# Switching-field distribution under a linear field ramp: how the errors of $f_0$ and $\Delta$ are linked when both float

## Model and readings

A model perpendicular free layer has a barrier of 40 $k_BT$ at 400 K, that is 1.379 eV. The reduced field is $h=H/H_K$, with $H_K$ taken as known, and positive $h$ favours reversal. For $0\le h\le 1$ the reversal rate is

$$\Gamma(h)=f_0\,e^{-\Delta(1-h)^2},\qquad \Delta=\frac{E_b}{k_BT}.$$

The attempt frequency $f_0$ does not depend on field, and its assumed value is 10⁹ s⁻¹. Back-switching is left out of the model. Each ramp starts at $h=0$ and rises at the constant rate $r=dh/dt$.

The made-up readings below are most probable switching fields. Each has an assumed standard error of 0.005, independent of the other.

| Ramp | $r$ (s⁻¹) | Reading $h$ | $x=1-h$ |
|---|---|---|---|
| 1 | 0.1 | 0.3154 | 0.6846 |
| 2 | 10 | 0.3921 | 0.6079 |

The task is to find $\Delta$ and the mean time to reversal at zero field, $\tau=1/\Gamma(0)=e^{\Delta}/f_0$. The target for $\tau$ is 10 years, with 365.25 days of 86400 s each to the year.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

The most probable field obeys a condition that is derived further down:

$$\Delta x^2=\ln\frac{f_0}{2\Delta r x}.\tag{1}$$

"Both $f_0$ and $\Delta$ are unknown, and there are two readings. Subtracting (1) for ramp 2 from (1) for ramp 1 removes $f_0$:

$$\hat\Delta=\frac{\ln\left[r_2x_2/(r_1x_1)\right]}{x_1^2-x_2^2}.\tag{2}$$

This gives $\hat\Delta=$ 45.3. Putting it back into (1) gives $\hat f_0=$ 1.01 × 10¹⁰ s⁻¹. The fit passes through both readings, so the barrier is 45.3 $k_BT$. The retention time is 142 years, and the layer meets the target."

## The symptom

Lower the first reading by one standard error and raise the second by the same amount. Equation (2) then gives $\hat\Delta=$ 39.9 instead of 45.3, and $\hat f_0$ falls by a factor of 10.5. The new pair also passes through its two readings. A perfect fit therefore does not single out a barrier here: two parameters have absorbed two readings, errors included.

## The faulty line

The algebra of (2) is correct. The fault lies in letting $f_0$ float and then reporting $\hat\Delta$ as the barrier, without regard to how the two errors are linked.

To see the link, write (1) as $\ln f_0=\Delta x^2+\ln(2\Delta r x)$ and vary it at fixed $r$:

$$\delta\ln f_0-q_i\,\delta\Delta=g_i\,\delta x_i,\qquad q_i=x_i^2+\frac1\Delta,\qquad g_i=2\Delta x_i+\frac1{x_i}.\tag{3}$$

Solving the pair of equations for $i=1,2$ gives

$$\delta\Delta=\frac{g_2\,\delta x_2-g_1\,\delta x_1}{q_1-q_2},\qquad
\delta\ln f_0=\frac{q_1g_2\,\delta x_2-q_2g_1\,\delta x_1}{q_1-q_2}.$$

Both contain the small divisor $q_1-q_2=x_1^2-x_2^2$, here 0.0991. For independent reading errors of equal size, the correlation coefficient is

$$\rho=\frac{q_1g_2^2+q_2g_1^2}{\sqrt{(g_1^2+g_2^2)(q_1^2g_2^2+q_2^2g_1^2)}}.$$

At the fitted pair, $\rho=$ 0.9937. To first order the standard error is 4.3 in $\hat\Delta$ and 1.9 in $\ln\hat f_0$. A higher barrier and a higher attempt frequency compensate each other in the switching fields.

## Mended derivation

**Most probable field.** The probability of no reversal up to field $h$ is

$$S(h)=\exp\left[-\frac1r\int_0^h\Gamma(h')\,dh'\right],$$

and the density of switching fields is $p(h)=\Gamma(h)S(h)/r$. Hence

$$\frac{d\ln p}{dh}=2\Delta(1-h)-\frac{\Gamma(h)}r .$$

The second derivative, $-2\Delta-\Gamma'(h)/r$, is negative because $\Gamma$ rises with $h$ up to $h=1$. The slope is negative at $h=1$, and it is positive at $h=0$ if $f_0e^{-\Delta}<2\Delta r$, which holds for both ramps in this setting. There is then a single maximum $h^*$, where $\Gamma(h^*)=2\Delta r(1-h^*)$. Taking logarithms gives (1) with $x=1-h^*$. Its solution in terms of the Lambert function $W$, defined by $We^W=z$, is

$$1-h^*=\sqrt{\frac{1}{2\Delta}\,W\!\left(\frac{f_0^2}{2\Delta r^2}\right)}.$$

**Width.** Set $y=h-h^*$ and $\beta=2\Delta(1-h^*)$. Dropping the term $-\Delta y^2$ from the exponent leaves $\Gamma\approx\beta r e^{\beta y}$. Extending the lower limit of the integral to $-\infty$ then gives

$$p\approx\beta e^{\beta y}\exp\left(-e^{\beta y}\right).$$

The variable $z=e^{\beta y}$ has density $e^{-z}$, and the variance of $\ln z$ is $\pi^2/6$. Therefore

$$\sigma_h\approx\frac{\pi}{2\sqrt6\,\Delta(1-h^*)}.$$

For the slow ramp in the stated setting this is 0.0233. Integrating the full density numerically gives 0.0220.

**Barrier.** Hold $f_0$ at a value obtained without these readings. In this model it is the assumed 10⁹ s⁻¹. With $w=\Delta x^2$, condition (1) becomes $w+\ln w=\ln[f_0x/(2r)]$, so each reading gives its own barrier:

$$\Delta_i=\frac1{x_i^2}\,W\!\left(\frac{f_0x_i}{2r_i}\right).\tag{4}$$

The readings give $\Delta_1=$ 40.6 and $\Delta_2=$ 39.4, with mean 40.0. Setting $\delta\ln f_0=0$ in (3) gives $\delta\Delta_i=-g_i\,\delta x_i/q_i$, evaluated at $\Delta_i$. The standard error of the mean from the readings is thus 0.43, compared with 4.3 when both parameters float.

$\Delta$ is varied in the plot, which shows the $f_0$ that (1) requires for each reading, with $r$ and $x$ held at the values of that ramp. The two curves run close together and cross at a small angle at $\hat\Delta=$ 45.3, while the line of the held $f_0=$ 10⁹ s⁻¹ cuts them at $\Delta_1=$ 40.6 and $\Delta_2=$ 39.4.

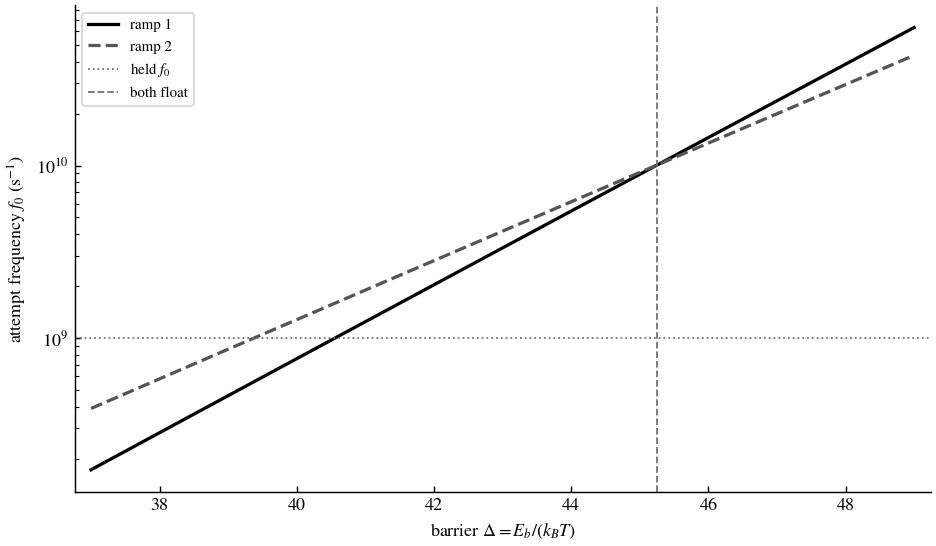

## Size of the error

The first column of results follows from the stated barrier and the assumed $f_0$. The widths are for the slow ramp.

| Quantity | Stated setting | Wrong: both float | Mended: $f_0$ held |
|---|---|---|---|
| $\Delta$ | 40 | 45.3 | 40.0 |
| $E_b$ (eV) | 1.38 | 1.56 | 1.38 |
| $f_0$ (s⁻¹) | 10⁹ | 1.01 × 10¹⁰ | 10⁹ |
| $\sigma_h$ | 0.0233 | 0.0207 | 0.0233 |
| $\tau$ (years) | 7.46 | 142 | 7.23 |

The wrong fit overstates the barrier by 5.3 $k_BT$, or 13 percent. It overstates the retention time by a factor of 19. The higher $\hat f_0$ offsets part of the barrier error in $\tau$, but the verdict still flips: the wrong fit meets the target of 10 years, while the stated setting and the mended fit miss it.

The mended result depends on the value held for $f_0$. Doubling $f_0$ in (4) raises the mean barrier by 1.58 and changes $\tau$ to 17.6 years, which would meet the target. The standard error of 0.43 covers the readings alone, so the uncertainty of the independently obtained $f_0$ has to be carried through (4) as well before the layer is passed or rejected.